\section*{Premises and definitions}

An ion of mass $M_1$ and energy $E$ enters an unbounded, homogeneous, amorphous target with $N$ atoms of mass $M_2$ per unit volume. The quantity sought is the distribution of its path length $R$, measured along the trajectory until the energy has fallen to zero. The premises are these.

\begin{itemize}
\item The target atoms are at rest and randomly placed, so successive collisions are independent and free paths are exponentially distributed.
\item The ion loses energy through elastic two-body collisions alone. Electronic energy loss is set to zero.
\item The cross-section for an energy transfer $T$ is the power law with $m=1/2$,
\end{itemize}
\begin{equation}
d\sigma = C\,E^{-1/2}\,T^{-3/2}\,dT ,\qquad 0<T\le\gamma E ,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2},
\label{sigma}
\end{equation}
where $C$ is a constant.

The upper limit follows from kinematics. In a head-on elastic collision an ion of speed $v$ gives the target atom the speed $2M_1v/(M_1+M_2)$. The kinetic energy of that atom is then $\gamma M_1v^2/2=\gamma E$.

With $\mu_n=\langle(R-\langle R\rangle)^n\rangle$, the relative variance is $\mu_2/\langle R\rangle^2$, the skewness is $\mu_3/\mu_2^{3/2}$, and the excess kurtosis is $\mu_4/\mu_2^2-3$. The goal is to find all three, first for any $\gamma<1$ and then to leading order in small $\gamma$.

\section*{Step 1: remove the energy}

The integral of $T^{-3/2}$ diverges at $T=0$, so the total cross-section is infinite. To keep each step finite, first drop the collisions with $T<\tau E$, where $0<\tau<\gamma$. The limit $\tau\to0$ is taken in Step 2.

Write $T=tE$. The collision rate per unit path is
\begin{equation}
N\int_{\tau E}^{\gamma E}d\sigma=\frac{NC}{E}\,\Lambda ,\qquad \Lambda=\int_\tau^\gamma t^{-3/2}\,dt .
\label{rate}
\end{equation}

\textbf{Predict.} The mean free path is proportional to $E$. How must the whole path length scale with $E$?

\textbf{Answer.} Measure lengths in units of $E/(NC)$. The first free path $s$ becomes $\xi=NCs/E$, which is exponentially distributed with rate $\Lambda$. The fractional loss $t$ has the probability density $t^{-3/2}/\Lambda$ on $(\tau,\gamma)$. Neither law contains $E$. The scaled path length
\begin{equation}
x=\frac{NC\,R}{E}
\end{equation}
therefore has a distribution independent of $E$, and $R$ scales as $E$.

The moments of $x$ are finite. After $k$ collisions the energy is at most $(1-\tau)^kE$, so $x$ is bounded by a sum of independent exponential variables with weights $(1-\tau)^k$. By Minkowski's inequality, $\langle x^n\rangle^{1/n}\le\langle\xi^n\rangle^{1/n}/\tau$ for $n\geq1$.

\section*{Step 2: a ladder of moments}

After the first collision the ion has energy $(1-t)E$ and starts afresh. Its remaining path length, in the original unit $E/(NC)$, is $(1-t)x'$, where $x'$ is an independent copy of $x$. Hence $x$ has the same distribution as
\begin{equation}
\xi+(1-t)\,x' .
\label{renewal}
\end{equation}

\textbf{Predict.} Take the $n$th moment of this sum. Expanding the power would bring in every lower moment. Can the exponential law of $\xi$ reduce them to one?

\textbf{Answer.} Yes, by one integration by parts. For a fixed number $y\ge0$,
\begin{equation}
\int_0^\infty\Lambda e^{-\Lambda s}(s+y)^n\,ds
= y^n+\frac{n}{\Lambda}\int_0^\infty\Lambda e^{-\Lambda s}(s+y)^{n-1}\,ds .
\label{parts}
\end{equation}
Put $y=(1-t)x'$ and average over $t$ and $x'$. The integral on the right becomes the moment of order $n-1$ of the full sum, which is again a moment of $x$. With $a_n=\langle x^n\rangle$,
\begin{equation}
a_n=\langle(1-t)^n\rangle\,a_n+\frac{n}{\Lambda}\,a_{n-1}.
\end{equation}
Move the first term to the left and multiply by $\Lambda$. The factor $\Lambda$ cancels the normalisation of the density of $t$, so that
\begin{equation}
I_n\,a_n=n\,a_{n-1},\qquad I_n=\int_\tau^\gamma t^{-3/2}\left[1-(1-t)^n\right]dt .
\label{ladder}
\end{equation}

Now let $\tau\to0$. Since $0\le1-(1-t)^n\le nt$, the integrand is at most $n\,t^{-1/2}$, which is integrable at zero. Each $I_n$ converges, and so do the moments. These limits are the moments for the full power law. From here on $\tau=0$. Starting from $a_0=1$, the ladder gives
\begin{equation}
a_n=\frac{n!}{I_1I_2\cdots I_n}.
\end{equation}

\section*{Step 3: the integrals}

For $n=1$ the integral is $I_1=2\gamma^{1/2}$, so the mean path length is
\begin{equation}
\langle R\rangle=\frac{E}{2NC\gamma^{1/2}}=\frac{E}{S},\qquad
S=N\int_0^{\gamma E}T\,d\sigma=2NC\gamma^{1/2}.
\label{mean}
\end{equation}
The stopping force $S$ does not depend on energy.

The shape of the distribution depends on moments relative to powers of the mean. Define $q_n=I_n/(nI_1)$, so that $q_1=1$. Then
\begin{equation}
r_n=\frac{\langle R^n\rangle}{\langle R\rangle^n}=\frac{1}{q_1q_2\cdots q_n}.
\label{ratio}
\end{equation}
Expand $1-(1-t)^n$ by the binomial theorem and integrate term by term:
\begin{equation}
q_n=\sum_{k=1}^{n}(-1)^{k+1}\frac{n!}{k!\,(n-k)!}\,\frac{\gamma^{k-1}}{n(2k-1)} .
\end{equation}
The three cases needed are
\begin{equation}
q_2=1-\frac{\gamma}{6},\qquad
q_3=1-\frac{\gamma}{3}+\frac{\gamma^2}{15},\qquad
q_4=1-\frac{\gamma}{2}+\frac{\gamma^2}{5}-\frac{\gamma^3}{28}.
\label{qs}
\end{equation}
The constants $N$, $C$ and $E$ have dropped out. Within the premises, the relative variance, skewness and excess kurtosis are functions of $\gamma$ alone.

\section*{Step 4: relative variance}

The relative variance is $r_2-1$, hence
\begin{equation}
\frac{\mu_2}{\langle R\rangle^2}=\frac{1-q_2}{q_2}=\frac{\gamma}{6-\gamma}=\frac{\gamma}{6}+O(\gamma^2).
\label{var}
\end{equation}

\section*{Step 5: skewness}

Expanding the cube gives $\mu_3/\langle R\rangle^3=r_3-3r_2+2$.

\textbf{Predict.} Each $r_n-1$ begins with a term linear in $\gamma$. Does the third central moment also begin there?

\textbf{Answer.} Put the terms over a common denominator:
\begin{equation}
\frac{\mu_3}{\langle R\rangle^3}=\frac{1-q_3(3-2q_2)}{q_2q_3},\qquad 3-2q_2=1+\frac{\gamma}{3}.
\end{equation}
The product in the numerator is
\begin{equation}
\left(1-\frac{\gamma}{3}+\frac{\gamma^2}{15}\right)\left(1+\frac{\gamma}{3}\right)
=1-\frac{2\gamma^2}{45}+\frac{\gamma^3}{45}.
\end{equation}
The linear terms cancel, and the third central moment begins at order $\gamma^2$:
\begin{equation}
\frac{\mu_3}{\langle R\rangle^3}=\frac{\gamma^2(2-\gamma)}{45\,q_2q_3}.
\label{third}
\end{equation}
Divide by the power $3/2$ of the relative variance, $\gamma/(6q_2)$. Because $6^{3/2}/45=2\sqrt6/15$,
\begin{equation}
\frac{\mu_3}{\mu_2^{3/2}}=\frac{2\sqrt6}{15}\,\frac{(2-\gamma)\,\sqrt{\gamma\,q_2}}{q_3}
=\frac{4\sqrt6}{15}\,\gamma^{1/2}+O(\gamma^{3/2}).
\label{skew}
\end{equation}
The skewness is positive for $0<\gamma<1$, since $q_2$ and $q_3$ are ratios of positive integrals.

\section*{Step 6: excess kurtosis}

Expanding the fourth power gives $\mu_4/\langle R\rangle^4=r_4-4r_3+6r_2-3$. Over a common denominator this is
\begin{equation}
\frac{\mu_4}{\langle R\rangle^4}=\frac{D}{q_2q_3q_4},\qquad
D=1-q_4\left[4-6q_3+3q_2q_3\right].
\label{fourth}
\end{equation}

\textbf{Predict.} A Gaussian has $\mu_4=3\mu_2^2$. If the distribution approaches that ratio as $\gamma\to0$, what must the leading term of $D$ be?

\textbf{Answer.} It must be $3(\gamma/6)^2=\gamma^2/12$. To check, insert $q_2$ and $q_3$ into the bracket:
\begin{equation}
4-6q_3+3q_2q_3=1+\frac{\gamma}{2}-\frac{\gamma^2}{30}-\frac{\gamma^3}{30}.
\end{equation}
Multiplication by $q_4$ cancels the linear terms and leaves
\begin{equation}
D=\frac{\gamma^2}{12}-\frac{\gamma^3}{21}+\frac{11\gamma^4}{1400}+O(\gamma^5).
\label{D}
\end{equation}
The prediction holds. The excess kurtosis therefore starts at the next order, so the correction terms in $D$ and in the denominators must be kept. Division by $\mu_2^2/\langle R\rangle^4=\gamma^2/(36q_2^2)$ gives, for any $\gamma<1$,
\begin{equation}
\frac{\mu_4}{\mu_2^2}-3=\frac{36\,q_2\,D}{\gamma^2\,q_3q_4}-3 .
\label{kurt}
\end{equation}

Expand the two factors separately:
\begin{equation}
\frac{36\,q_2D}{\gamma^2}=3\left(1-\frac{31\gamma}{42}+\frac{199\gamma^2}{1050}+O(\gamma^3)\right),
\end{equation}
\begin{equation}
\frac{1}{q_3q_4}=1+\frac{5\gamma}{6}+\frac{47\gamma^2}{180}+O(\gamma^3).
\end{equation}
In the product, the linear coefficient inside the parentheses is $5/6-31/42=2/21$. The quadratic coefficient is
\begin{equation}
\frac{47}{180}-\frac{31}{42}\cdot\frac{5}{6}+\frac{199}{1050}=-\frac{37}{225}.
\end{equation}
Multiplication by 3 yields
\begin{equation}
\frac{\mu_4}{\mu_2^2}-3=\frac{2\gamma}{7}-\frac{37\gamma^2}{75}+O(\gamma^3).
\label{kseries}
\end{equation}

The leading-order results are thus
\begin{equation}
\frac{\mu_2}{\langle R\rangle^2}\simeq\frac{\gamma}{6},\qquad
\frac{\mu_3}{\mu_2^{3/2}}\simeq\frac{4\sqrt6}{15}\,\gamma^{1/2},\qquad
\frac{\mu_4}{\mu_2^2}-3\simeq\frac{2\gamma}{7}.
\label{result}
\end{equation}
As $\gamma\to0$ the skewness and the excess kurtosis both vanish, the skewness more slowly.

\textbf{Predict.} In which of the three results should a moderate $\gamma$ cause the most trouble?

\textbf{Answer.} Compare first corrections. The relative variance is its leading term times $1+\gamma/6+O(\gamma^2)$. Expanding the factors in Eq.~(\ref{skew}) gives the skewness as its leading term times $1-\gamma/4+O(\gamma^2)$, because $-1/2-1/12+1/3=-1/4$. For the excess kurtosis the factor is $1-259\gamma/150+O(\gamma^2)$. Its linear coefficient is the largest in magnitude, so the excess kurtosis is the one to check against its closed form.

\section*{Numerical illustration: Bi in amorphous Si}

Consider Bi ions at 150 keV in a model of amorphous Si that obeys the premises above. The masses are 208.98 amu for Bi and 28.085 amu for Si, which give $\gamma=$ 0.418. The stopping force is an assumed model parameter, $S=$ 2 keV/nm.

Equation~(\ref{mean}) gives a mean path length of 75 nm. With the closed form in Eq.~(\ref{var}), the standard deviation is 20.5 nm. These two lengths rest on the assumed $S$. The dimensionless numbers below depend on the masses and on the power law, but not on $S$ or on the ion energy.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Closed form & Leading order\\
\hline
Relative variance & 0.0748 & 0.0696\\
Skewness & 0.369 & 0.422\\
Excess kurtosis & 0.0388 & 0.119\\
\hline
\end{tabular}
\end{center}

The leading-order formulas put the relative variance too low and the other two quantities too high. For the excess kurtosis the leading term is 3.07 times the closed-form value. Equation~(\ref{kseries}) shows why: its second term is −0.0861, which cancels more than half of the first. Together the two terms give 0.0333.

Step 6 gives the excess kurtosis as a function of $\gamma$ alone, plotted here in closed form together with its leading term and the two-term series; the vertical line marks Bi in Si at $\gamma=$ 0.418. The leading term rises steadily, whereas the closed form passes through a maximum and turns negative at larger $\gamma$. The two-term series follows this bend but falls too far as $\gamma$ approaches 1.

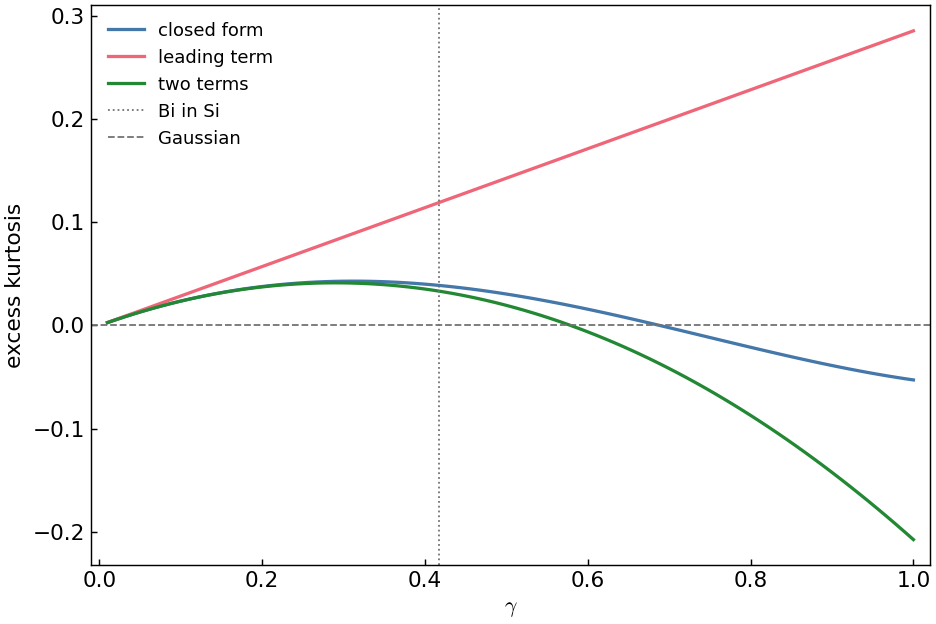

For this ion and target, the closed forms in Eqs.~(\ref{var}), (\ref{skew}) and (\ref{kurt}) are therefore the ones to use within the model. They give a path-length distribution with mean 75 nm, standard deviation 20.5 nm, skewness 0.369 and excess kurtosis 0.0388.